\section*{Premises and conventions}

One non-relativistic electron, whose spin is ignored, moves in the field of a fixed point nucleus of charge $Z>0$. Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in bohr ($a_0$) and energies in hartree. The wave function is $u(r)Y_{lm}/r$, where $Y_{lm}$ is a normalised spherical harmonic and $u$ is real, square integrable and zero at the origin.

A scale length $h>0$ defines a dimensionless coordinate through $r=hx$. The function $\phi(x)=\sqrt h\,u(hx)$ has the same norm in $x$ as $u$ has in $r$, and it obeys
\begin{equation}\label{eq:radial}
\hat H_l\phi=E\phi,\qquad
\hat H_l=\frac{1}{2h^2}\left[-\frac{d^2}{dx^2}+\frac{l(l+1)}{x^2}\right]-\frac{Z}{hx}.
\end{equation}
Operators carry a hat and matrices do not. Primes denote derivatives with respect to $x$, and $I$ is the unit matrix.

The Laguerre polynomial $L_N$, with $N\ge1$, is normalised by $L_N(0)=1$. Its leading coefficient is $(-1)^N/N!$, and it satisfies
\begin{equation}\label{eq:laguerre}
xL_N''+(1-x)L_N'+NL_N=0,\qquad \int_0^\infty e^{-x}L_N^2\,dx=1.
\end{equation}
Its $N$ zeros are simple and positive. Ordered as $x_1<\dots<x_N$, they are the nodes of the mesh. The Gauss--Laguerre quadrature theorem states that, for a polynomial $P$ of degree at most $2N-1$,
\begin{equation}\label{eq:gauss}
\int_0^\infty e^{-x}P(x)\,dx=\sum_{i=1}^N w_iP(x_i),\qquad
w_i=\frac{1}{x_iL_N'(x_i)^2}.
\end{equation}
For an integrand $G$ that contains its own exponential, the Gauss sum is $\sum_i\lambda_iG(x_i)$, with $\lambda_i=w_ie^{x_i}$.

\section*{Step 1. The first error of the quadrature}

\begin{quote}
\textbf{Predict.} What does the rule \eqref{eq:gauss} miss when $P$ has degree $2N$? Try $P=L_N^2$ before reading on.
\end{quote}

For $L_N^2$ the sum is zero, because every node is a zero of $L_N$, while the integral is 1. If $P$ has degree $2N$ and leading coefficient $\kappa$, then $P-\kappa(N!)^2L_N^2$ has degree at most $2N-1$ and is integrated without error. Hence
\begin{equation}\label{eq:defect}
\int_0^\infty e^{-x}P\,dx-\sum_iw_iP(x_i)=\kappa\,(N!)^2.
\end{equation}
Since $\int_0^\infty x^ke^{-x}dx=k!$, the mesh moments $M_k=\sum_iw_ix_i^k$ are
\begin{equation}\label{eq:moments}
M_k=k!\quad(0\le k\le2N-1),\qquad M_{2N}=(2N)!-(N!)^2.
\end{equation}

\section*{Step 2. The regularised basis}

\begin{quote}
\textbf{Predict.} The function $L_N(x)e^{-x/2}/(x-x_j)$ vanishes at every node except $x_j$. Which requirement on a radial function does it violate, and what is the simplest repair?
\end{quote}

It does not vanish at the origin, so it violates the boundary condition, and the integral of its square divided by $x^2$ diverges. Multiplication by $x$ removes both defects and keeps the zeros at the other nodes. This factor is the regularisation. Define
\begin{equation}\label{eq:basis}
g(x)=xL_N(x)e^{-x/2},\qquad
f_j(x)=\frac{(-1)^j}{\sqrt{x_j}}\,\frac{g(x)}{x-x_j},
\end{equation}
with $f_j(x_j)$ given by its limit.

The polynomial $L_N$ starts at $+1$ and changes sign at each zero, so $L_N'(x_i)$ has the sign $(-1)^i$. The weight formula in \eqref{eq:gauss} then gives $L_N'(x_i)=(-1)^i/\sqrt{x_iw_i}$, and therefore
\begin{equation}\label{eq:slope}
g'(x_i)=x_iL_N'(x_i)e^{-x_i/2}=(-1)^i\sqrt{x_i/\lambda_i}.
\end{equation}
As $x\to x_j$, the quotient $g(x)/(x-x_j)$ tends to $g'(x_j)$. The signs and square roots in \eqref{eq:basis} thus produce the Lagrange property
\begin{equation}\label{eq:lagrange}
f_j(x_i)=\lambda_i^{-1/2}\delta_{ij}.
\end{equation}

Let $\mathcal V_N$ be the space of functions $q(x)e^{-x/2}$ in which $q$ is a polynomial of degree at most $N$ with $q(0)=0$. Each $f_j$ belongs to it, and every $\phi$ in $\mathcal V_N$ has the expansion
\begin{equation}\label{eq:expand}
\phi=\sum_jc_jf_j,\qquad c_j=\sqrt{\lambda_j}\,\phi(x_j)=\sqrt{w_j}\,q(x_j).
\end{equation}
To prove this, subtract the sum from $\phi$. The difference is $e^{-x/2}$ times a polynomial of degree at most $N$ that vanishes at the origin and, by \eqref{eq:lagrange}, at all $N$ nodes. A polynomial of that degree with $N+1$ zeros is zero. We call $c$ the mesh vector of $\phi$; it is nonzero whenever $\phi$ is nonzero.

\section*{Step 3. Gauss matrices}

The Gauss matrix of an operator $\hat O$ is defined by replacing the integral $\int_0^\infty f_i\,\hat Of_j\,dx$ with its Gauss sum.

\begin{quote}
\textbf{Predict.} How many of the $N$ terms of that sum survive? What follows for a local potential?
\end{quote}

The factor $f_i(x_k)$ is zero unless $k=i$, so one term survives:
\begin{equation}\label{eq:rule}
O_{ij}=\sum_k\lambda_kf_i(x_k)(\hat Of_j)(x_k)=\sqrt{\lambda_i}\,(\hat Of_j)(x_i).
\end{equation}
For multiplication by a function $V(x)$, a second use of \eqref{eq:lagrange} gives the diagonal matrix $V(x_i)\delta_{ij}$. The case $V=1$ shows that the Gauss overlap matrix is $I$. For $-d^2/dx^2$ the Gauss matrix is
\begin{equation}\label{eq:Tdef}
T_{ij}=-\sqrt{\lambda_i}\,f_j''(x_i).
\end{equation}

\section*{Step 4. The kinetic matrix in closed form}

To evaluate \eqref{eq:Tdef} we need the derivatives of $g$ at its zeros. Putting $L_N=e^{x/2}v$ in \eqref{eq:laguerre} gives $xv''+v'+(N+\tfrac12-\tfrac x4)v=0$. Now put $v=g/x$, so that $v'=g'/x-g/x^2$ and $v''=g''/x-2g'/x^2+2g/x^3$. Collecting terms yields
\begin{equation}\label{eq:gode}
g''=\frac{g'}{x}-Qg,\qquad Q(x)=\frac1{x^2}+\frac{2N+1}{2x}-\frac14.
\end{equation}

\begin{quote}
\textbf{Predict.} At a node $g=0$. Express $g''$ and $g'''$ there as multiples of $g'$. Which of the two contains $N$ explicitly?
\end{quote}

The second derivative follows directly from \eqref{eq:gode}. Differentiating that equation gives $g'''=g''/x-g'/x^2-Qg'-Q'g$. At a node the first two terms cancel and the last vanishes, so
\begin{equation}\label{eq:ders}
g''(x_i)=\frac{g'(x_i)}{x_i},\qquad g'''(x_i)=-Q(x_i)\,g'(x_i).
\end{equation}
The explicit dependence on $N$ enters through $Q$ in the third derivative.

For $i\ne j$, write $\Delta=x_i-x_j$. The product rule, with $g(x_i)=0$, gives
\begin{equation}
\left(\frac{g}{x-x_j}\right)''_{x=x_i}
=\frac{g''(x_i)}{\Delta}-\frac{2g'(x_i)}{\Delta^2}
=-g'(x_i)\,\frac{x_i+x_j}{x_i\Delta^2},
\end{equation}
where the last step uses $\Delta-2x_i=-(x_i+x_j)$. Multiply by $-\sqrt{\lambda_i}\,(-1)^j/\sqrt{x_j}$, as \eqref{eq:basis} and \eqref{eq:Tdef} require, and insert \eqref{eq:slope}. The weights cancel, leaving
\begin{equation}\label{eq:Toff}
T_{ij}=(-1)^{i-j}\frac{x_i+x_j}{\sqrt{x_ix_j}\,(x_i-x_j)^2},\qquad i\ne j.
\end{equation}

\begin{quote}
\textbf{Predict.} For $i=j$ the quotient has a removable singularity. Which derivative of $g$ fixes its second derivative, and with what numerical factor?
\end{quote}

With $t=x-x_i$, Taylor's theorem gives
\begin{equation}
\frac{g(x)}{t}=g'(x_i)+\frac{g''(x_i)}{2}\,t+\frac{g'''(x_i)}{6}\,t^2+O(t^3).
\end{equation}
The second derivative at $t=0$ is therefore $g'''(x_i)/3$, which equals $-Q(x_i)g'(x_i)/3$ by \eqref{eq:ders}. The prefactor $-\sqrt{\lambda_i}\,(-1)^i/\sqrt{x_i}$ times $g'(x_i)$ is $-1$, so
\begin{equation}\label{eq:Tdiag}
T_{ii}=\frac{Q(x_i)}{3}=\frac{4+(4N+2)x_i-x_i^2}{12x_i^2}.
\end{equation}

With $X=\mathrm{diag}(x_1,\dots,x_N)$, the mesh Hamiltonian is
\begin{equation}\label{eq:H}
H_l=\frac{1}{2h^2}\left[T+l(l+1)X^{-2}\right]-\frac Zh\,X^{-1}.
\end{equation}
Expression \eqref{eq:Toff} is unchanged when $i$ and $j$ are exchanged. Thus $H_l$ is real and symmetric, and it has real eigenvalues and an orthonormal set of eigenvectors.

\section*{Step 5. What the matrix does to a mesh vector}

\begin{quote}
\textbf{Predict.} Let $c$ be the mesh vector of a function $\phi$ in $\mathcal V_N$. How is $H_lc$ related to $\hat H_l\phi$? Must $\hat H_l\phi$ lie in $\mathcal V_N$ as well?
\end{quote}

Multiply \eqref{eq:rule} by $c_j$ and sum over $j$. By linearity and \eqref{eq:expand},
\begin{equation}\label{eq:colloc}
(H_lc)_i=\sqrt{\lambda_i}\,(\hat H_l\phi)(x_i),\qquad \phi\in\mathcal V_N.
\end{equation}
The matrix returns the weighted values of $\hat H_l\phi$ at the nodes. The argument expands $\phi$ and makes no expansion of $\hat H_l\phi$, so the latter need not lie in $\mathcal V_N$.

If $\phi$ also solves $\hat H_l\phi=E\phi$, the right side of \eqref{eq:colloc} is $Ec_i$. Consequently, \emph{an eigenfunction of $\hat H_l$ that lies in $\mathcal V_N$ gives an eigenvector of $H_l$ with the same eigenvalue.}

\section*{Step 6. The Coulomb levels}

\begin{quote}
\textbf{Predict.} A bound state of energy $E_n=-Z^2/(2n^2)$ decays with the exponential factor $e^{-Zr/n}$. Which $h$ can place it in $\mathcal V_N$, and how large must $N$ be?
\end{quote}

The exponential must be $e^{-x/2}$, which requires $h=n/(2Z)$. For this choice $2hZ=n$ and $-2h^2E_n=1/4$, so \eqref{eq:radial} gives
\begin{equation}\label{eq:shift}
2h^2(\hat H_l-E_n)=-\frac{d^2}{dx^2}+\frac{l(l+1)}{x^2}-\frac nx+\frac14.
\end{equation}
Because $(qe^{-x/2})''=(q''-q'+q/4)e^{-x/2}$, the constant $1/4$ cancels when this operator acts on $qe^{-x/2}$. The result is $e^{-x/2}\hat Dq$, where
\begin{equation}\label{eq:D}
\hat Dq=-q''+q'+\frac{l(l+1)}{x^2}\,q-\frac nx\,q.
\end{equation}
On a single power,
\begin{equation}\label{eq:power}
\hat Dx^k=[l(l+1)-k(k-1)]\,x^{k-2}+(k-n)\,x^{k-1}.
\end{equation}

The first coefficient vanishes at $k=l+1$ and the second at $k=n$. For an integer $n>l$, try $q=\sum_{k=l+1}^n\gamma_kx^k$ with $\gamma_{l+1}\ne0$. The lowest and highest powers in $\hat Dq$ then drop out. The remaining powers $x^{k-1}$ cancel if
\begin{equation}
\gamma_{k+1}=\frac{k-n}{k(k+1)-l(l+1)}\,\gamma_k,\qquad k=l+1,\dots,n-1.
\end{equation}
Neither numerator nor denominator vanishes in this range. We have therefore constructed a solution of $\hat Dq=0$ with degree $n$ and $q(0)=0$. The eigenfunction $qe^{-x/2}$ lies in $\mathcal V_N$ when $n\le N$, and Step 5 gives the central result:
\begin{equation}\label{eq:theorem}
H_lc=-\frac{Z^2}{2n^2}\,c,\qquad c_i=\sqrt{w_i}\,q(x_i),\qquad
h=\frac{n}{2Z},\quad 0\le l<n\le N.
\end{equation}

The hydrogenic level $n$ is an exact eigenvalue of the $N\times N$ matrix. The scale does not depend on $l$, so the degeneracy of $l=0,\dots,n-1$ is reproduced at one value of $h$. The scale does depend on $n$, so \eqref{eq:theorem} secures at most one level for a given $h$.

\section*{Step 7. How the quadrature errors cancel}

Let a bar mark a matrix whose elements are true integrals over the $f_j$, and let $\bar S$ be the overlap matrix so defined.

\begin{quote}
\textbf{Predict.} Count polynomial degrees in the overlap, kinetic, Coulomb and centrifugal integrands. Which of the four does the Gauss rule integrate without error?
\end{quote}

The product $f_if_j$ is $e^{-x}$ times a polynomial of degree $2N$ that is divisible by $x^2$. Division by $x$ or $x^2$ leaves a polynomial of degree $2N-1$ or $2N-2$. The Coulomb and centrifugal matrices are therefore exact by \eqref{eq:gauss}.

The overlap and kinetic integrands have degree $2N$. Define the column vector $s$ by $s_j=(-1)^j/\sqrt{x_j}$. The polynomial in $f_j$ has leading coefficient $(-1)^Ns_j/N!$, so the one in $f_if_j$ has $\kappa=s_is_j/(N!)^2$. In $-f_if_j''$ the leading term comes from differentiating the exponential twice, which multiplies $\kappa$ by $-1/4$. Equation \eqref{eq:defect} gives
\begin{equation}
\bar S=I+ss^{\mathsf T},\qquad \bar T=T-\tfrac14\,ss^{\mathsf T}.
\end{equation}
Combining these for any energy $E$,
\begin{equation}\label{eq:cancel}
\bar H_l-E\bar S=H_l-EI-\left(E+\frac{1}{8h^2}\right)ss^{\mathsf T}.
\end{equation}
The two errors cancel at $E=-1/(8h^2)$. For $h=n/(2Z)$ this energy is $E_n$.

\begin{quote}
\textbf{Predict.} Is the lowest eigenvalue of $H_0$ an upper bound on the ground-state energy for every $h$? Try $N=1$.
\end{quote}

For $N=1$ the node is $x_1=1$ and $T_{11}=3/4$, so $H_0=3/(8h^2)-Z/h$. At $h=1/(2Z)$ this is $-Z^2/2$, in agreement with \eqref{eq:theorem}. At $h=3/(4Z)$ it is $-2Z^2/3$, which is lower. A mesh eigenvalue is thus not in general an upper bound.

\section*{Step 8. The static polarisability}

From here on $n=1$ and $h=1/(2Z)$. The subscript on $H$ remains $l$, and that on $E$ remains $n$. The normalised function $\phi_0=xe^{-x/2}/\sqrt2$ has no zero for $x>0$ and is the ground state, with energy $E_1=-Z^2/2$.

A uniform static field $F$ along $z$ adds $Fr\cos\theta$ to the Hamiltonian. The first-order energy vanishes by parity, and the polarisability $\alpha$ is defined by writing the second-order energy as $-\alpha F^2/2$. Since $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$, the perturbation couples the ground state to $l=1$, with a squared angular factor $1/3$. Second-order perturbation theory gives
\begin{equation}\label{eq:alpha}
\alpha=\frac23\,h^2\int_0^\infty\phi_0\,x\,(\hat H_1-E_1)^{-1}x\,\phi_0\,dx.
\end{equation}
We define the mesh polarisability by the corresponding matrix expression,
\begin{equation}\label{eq:alphaN}
\alpha_N=\frac23\,h^2\,c^{\mathsf T}X(H_1-E_1I)^{-1}Xc,\qquad
c_i=\frac{\sqrt{w_i}\,x_i}{\sqrt{M_2}}.
\end{equation}
Here $c$ is the eigenvector \eqref{eq:theorem} for $n=1$, scaled so that $c^{\mathsf T}c=1$.

\begin{quote}
\textbf{Predict.} Mesh eigenvalues need not be upper bounds. Could an eigenvalue of $H_1$ then coincide with $E_1$ and spoil the inverse?
\end{quote}

At the present scale the last term of \eqref{eq:cancel} vanishes for $E=E_1$. For any nonzero real vector $y$, with $\phi=\sum_jy_jf_j$, it follows that
\begin{equation}
y^{\mathsf T}(H_1-E_1I)y=\int_0^\infty\phi\,(\hat H_0-E_1)\phi\,dx
+\frac1{h^2}\int_0^\infty\frac{\phi^2}{x^2}\,dx>0.
\end{equation}
The first integral is non-negative by the variational principle, and the second is positive. The matrix $H_1-E_1I$ is positive definite, so its inverse exists.

To evaluate \eqref{eq:alpha}, use $\hat D$ with $n=l=1$. If $\hat Dq=x^2$, then \eqref{eq:shift} shows that $\hat H_1-E_1$ maps $2h^2qe^{-x/2}/\sqrt2$ to $x\phi_0$. The constants combine as $\tfrac23h^2\cdot2h^2=1/(12Z^4)$, and
\begin{equation}\label{eq:alphaq}
\alpha=\frac{1}{12Z^4}\,\frac{1}{2!}\int_0^\infty x^2q(x)\,e^{-x}dx.
\end{equation}
On the mesh, \eqref{eq:colloc} reduces the linear system in \eqref{eq:alphaN} to the same equation imposed at the nodes. With $q_N$ a polynomial of degree at most $N$ that vanishes at the origin,
\begin{equation}\label{eq:alphaNq}
\alpha_N=\frac{1}{12Z^4M_2}\sum_iw_ix_i^2\,q_N(x_i),\qquad(\hat Dq_N)(x_i)=x_i^2.
\end{equation}
The polynomial $q_N$ is unique, because the matrix is invertible.

\begin{quote}
\textbf{Predict.} Solve $\hat Dq=x^2$ with \eqref{eq:power}. What is the smallest $N$ for which both the solution and the final sum are exact?
\end{quote}

For $n=l=1$, equation \eqref{eq:power} gives
\begin{equation}\label{eq:three}
\hat Dx=\frac2x,\qquad \hat Dx^2=x,\qquad \hat Dx^3=2x^2-4x.
\end{equation}
The solution is therefore $q=\tfrac12x^3+2x^2$. It is cubic, so $q_N=q$ when $N\ge3$. The polynomial $x^2q$ has degree 5, so its Gauss sum equals its integral when $2N-1\ge5$, which is again $N\ge3$. Equations \eqref{eq:alphaq} and \eqref{eq:alphaNq} then agree:
\begin{equation}\label{eq:final}
\alpha_N=\alpha=\frac{\tfrac12\,5!+2\cdot4!}{12Z^4\cdot2!}=\frac{9}{2Z^4},\qquad N\ge3.
\end{equation}

\begin{quote}
\textbf{Predict.} Meshes of one and two points already have the exact ground-state energy. Do they also give this polarisability?
\end{quote}

For $N=1$ we have $x_1=w_1=1$ and $q_1=x/2$, so $\alpha_1=1/(24Z^4)$. For $N=2$ the nodes obey $x^2-4x+2=0$, so that $2/x=4-x$ and $x^2=4x-2$ at both of them. With $q_2=\beta_1x+\beta_2x^2$ and \eqref{eq:three}, the nodal condition becomes $\beta_1(4-x)+\beta_2x=4x-2$. Two linear functions that agree at two points are identical, so $\beta_1=-1/2$ and $\beta_2=7/2$. The moments \eqref{eq:moments} are $M_2=2$, $M_3=6$ and $M_4=20$, which give
\begin{equation}
\alpha_2=\frac{-\tfrac12M_3+\tfrac72M_4}{12Z^4M_2}=\frac{67}{24Z^4}.
\end{equation}
Neither value equals \eqref{eq:final}. At this scale, three points form the smallest mesh that gives the exact polarisability.

\section*{Numerical illustration: hydrogen on three points}

Take $Z=1$, $N=3$ and $h=1/2$. The zeros of $L_3$, the radii $r_i=hx_i$, the weights and the ground-state vector of \eqref{eq:alphaN} are as follows.

\begin{center}
\begin{tabular}{ccccc}
$i$ & $x_i$ & $r_i$ (bohr) & $w_i$ & $c_i$\\ \hline
1 & 0.415775 & 0.207887 & 0.711093 & 0.247917\\
2 & 2.294280 & 1.147140 & 0.278518 & 0.856166\\
3 & 6.289945 & 3.144973 & 0.010389 & 0.453340
\end{tabular}
\end{center}

Equations \eqref{eq:Toff} and \eqref{eq:Tdiag} give
\begin{equation}
T=\begin{pmatrix}
4.650923 & -0.786323 & 0.120171\\
-0.786323 & 0.488504 & -0.141539\\
0.120171 & -0.141539 & 0.110573
\end{pmatrix}.
\end{equation}
By \eqref{eq:H}, $H_0=2T-2X^{-1}$ and $H_1=H_0+4X^{-2}$. Diagonalising $H_0$ gives the eigenvalue $-0.5000000$ hartree, as \eqref{eq:theorem} requires; it is the lowest of the three.

The plot below follows this lowest eigenvalue as the scale $h$ is varied, with $Z=1$ and $N=3$ held fixed. It equals the exact energy $E_1$ at $h=1/(2Z)$, where the quadrature errors in \eqref{eq:cancel} cancel, and it stays very close to $E_1$ for nearby scales. In the range shown it lies above $E_1$ for smaller $h$ and below it for larger $h$, so on three points, as on one, the mesh eigenvalue is not in general an upper bound.

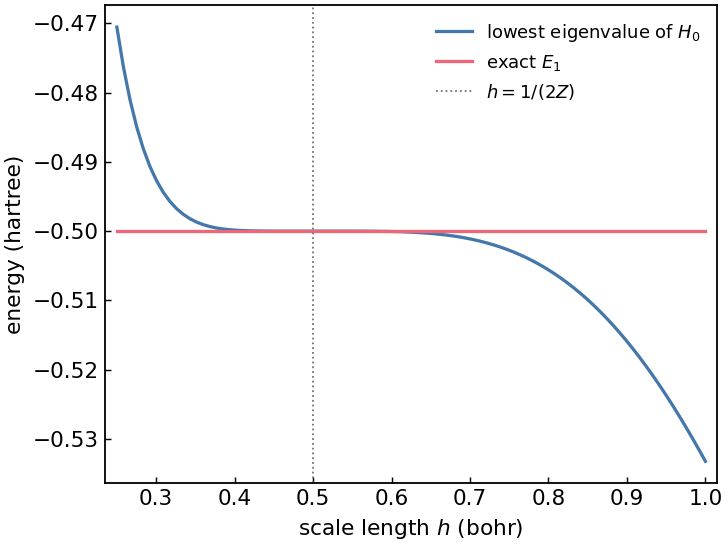

Let $\epsilon_k$ and $v_k$ be the eigenvalues and normalised eigenvectors of $H_1$. Expanding the inverse in \eqref{eq:alphaN} in these eigenvectors gives
\begin{equation}
\alpha_3=\sum_{k=1}^3A_k,\qquad
A_k=\frac23\,\frac{d_k^2}{\epsilon_k-E_1},\qquad d_k=h\,v_k^{\mathsf T}Xc.
\end{equation}

\begin{quote}
\textbf{Predict.} The three terms must add up to $9/2$. Must the lowest $\epsilon_k$ therefore be the $2p$ energy, $-1/8$ hartree?
\end{quote}

\begin{center}
\begin{tabular}{cccc}
$k$ & $\epsilon_k$ (hartree) & $|d_k|$ (bohr) & $A_k$ (atomic units)\\ \hline
1 & $-0.082382$ & 1.654834 & 4.3715794\\
2 & $0.857398$ & 0.511346 & 0.1284194\\
3 & $27.724984$ & 0.007141 & 0.0000012
\end{tabular}
\end{center}

The lowest eigenvalue lies between the hydrogen levels $-1/8$ and $-1/18$, and the other two are positive, so none is a bound level of the atom. This agrees with \eqref{eq:theorem}, which secures the $2p$ level at $h=1$ rather than at $h=1/2$. The derivation of \eqref{eq:final} needs no excited level: it rests on the ground state and its response both lying in $\mathcal V_3$, and on the Gauss rule for degree 5. The three terms add up to
\begin{equation}
\alpha_3=4.5000000,
\end{equation}
which is the static polarisability $9/2$ of hydrogen in atomic units. It corresponds to a polarisability volume $\tfrac92a_0^3$ of 0.667 \AA$^3$.